# Threading density and grading rate in a SiGe buffer

## Problem

A model SiGe buffer is graded linearly from Si to 30 % Ge. Compare grading rates of 5 % and 50 % Ge per micrometre, both at growth rate $R$ = 1 nm/s and the same temperature. Find the steady-state threading density $\rho$ in each case and the exponent of its dependence on grading rate.

Strains are magnitudes, and $g$ is the misfit strain added per unit thickness. The model uses these assumed parameters, the same for both buffers:

- misfit per unit Ge fraction: $f_0$ = 0.04
- misfit-relieving Burgers component: $b$ = 0.2 nm
- line-energy length: $\ell = E_d/(Mb)$ = 0.2 nm, where $E_d$ is the misfit-dislocation energy per length and $M$ the biaxial modulus
- ratio of the strained-zone thickness to its equilibrium value: $\lambda$ = 2
- glide law: $v = B\varepsilon_d^m$, with $m$ = 1 and $B$ = 20 mm/s, where $\varepsilon_d$ is the driving strain

All threads glide, and they feed two equal, orthogonal misfit arrays.

## Solution

**1. Driving strain.** Below a top zone of thickness $w$ the buffer is relaxed. At depth $s$ within the zone the strain is $g(w-s)$, so the surface strain is $gw$. Extending a misfit dislocation at the base of the zone releases, per unit length,

$$Mb\int_0^w g(w-s)\,ds=\tfrac12 Mbgw^2,$$

and costs $E_d=Mb\ell$. Equating the two gives the equilibrium thickness $w_e=\sqrt{2\ell/g}$.

The net energy release per unit length, divided by $Mbw$, defines the driving strain. With $w=\lambda w_e$ and $\lambda>1$,

$$\varepsilon_d=\frac{gw}{2}-\frac{\ell}{w}=\left(\lambda-\frac1\lambda\right)\sqrt{\frac{\ell g}{2}}.$$

At fixed $\lambda$, both the surface strain and the driving strain therefore scale as $g^{1/2}$.

**2. Steady state.** Growth adds misfit at the rate $Rg$. Gliding threads add misfit line length per area at the rate $\rho v$, half of it in each array, so each in-plane direction relaxes at the rate $b\rho v/2$. Balance requires

$$\rho=\frac{2Rg}{bv}=\frac{2R\,g^{1-m/2}}{bB\left[(\lambda-1/\lambda)\sqrt{\ell/2}\right]^m}.$$

Thus $\rho\propto R\,g^{1-m/2}$, which for $m=1$ is $\rho\propto R\,g^{1/2}$.

**3. Numbers.** The misfit gradient is $g=f_0\,dx/dh$, where $x$ is the Ge fraction and $h$ the thickness.

| Quantity | 5 % Ge/µm | 50 % Ge/µm |
|---|---:|---:|
| $g$ (1/µm) | 0.00200 | 0.0200 |
| $w$ (µm) | 0.894 | 0.283 |
| $\varepsilon_d$ | 6.71 × 10⁻⁴ | 0.00212 |
| $v$ (µm/s) | 13.4 | 42.4 |
| $\rho$ (1/µm²) | 0.00149 | 0.00471 |
| $\rho$ (1/cm²) | 1.49 × 10⁵ | 4.71 × 10⁵ |

The units in $2Rg/(bv)$ are (nm/s)(1/µm)/(nm · µm/s) = 1/µm². In both cases $w$ is smaller than the final buffer thickness, 6 µm and 0.600 µm respectively, so the strained zone fits inside the graded layer.

**4. Comparison with fixed strain.** Raising the grading rate by a factor of 10 raises $\rho$ by a factor of 3.16. Holding $\varepsilon_d$ at its value for the slower grade would instead give $\rho\propto Rg$ and a density of 1.49 × 10⁶ cm⁻² for the faster grade. The self-consistent density is lower because the steeper grade also increases the driving strain and hence the glide velocity.

The two densities coincide at the slower grade and separate as the grade steepens, with the self-consistent line rising at half the logarithmic slope of the fixed-strain line. Both are plotted against grading rate from 5 to 50 % Ge/µm, at $R$ = 1 nm/s, $\lambda$ = 2 and $m$ = 1, with the other model parameters as given above.

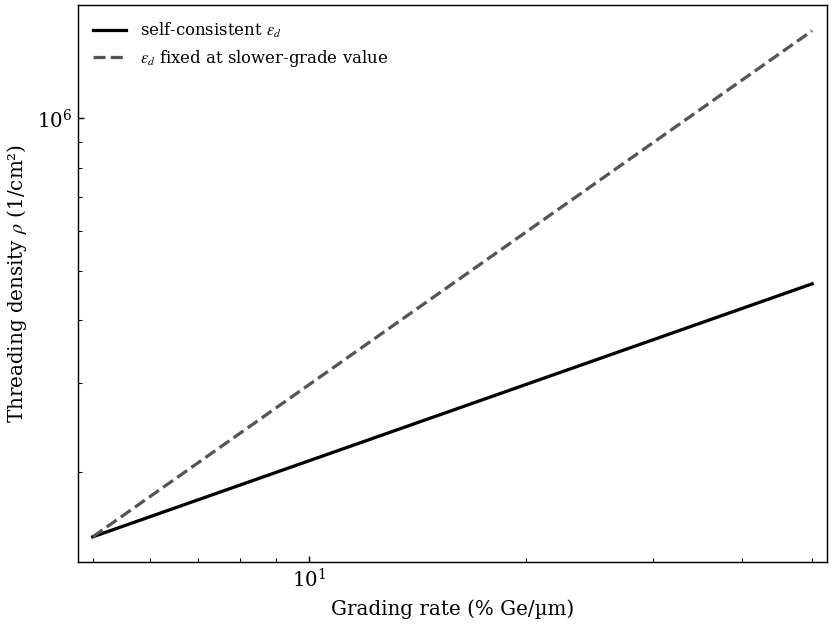

**Answer:** $\rho$ = 1.49 × 10⁵ cm⁻² at 5 % Ge/µm and 4.71 × 10⁵ cm⁻² at 50 % Ge/µm; the grading-rate exponent is $1-m/2=1/2$.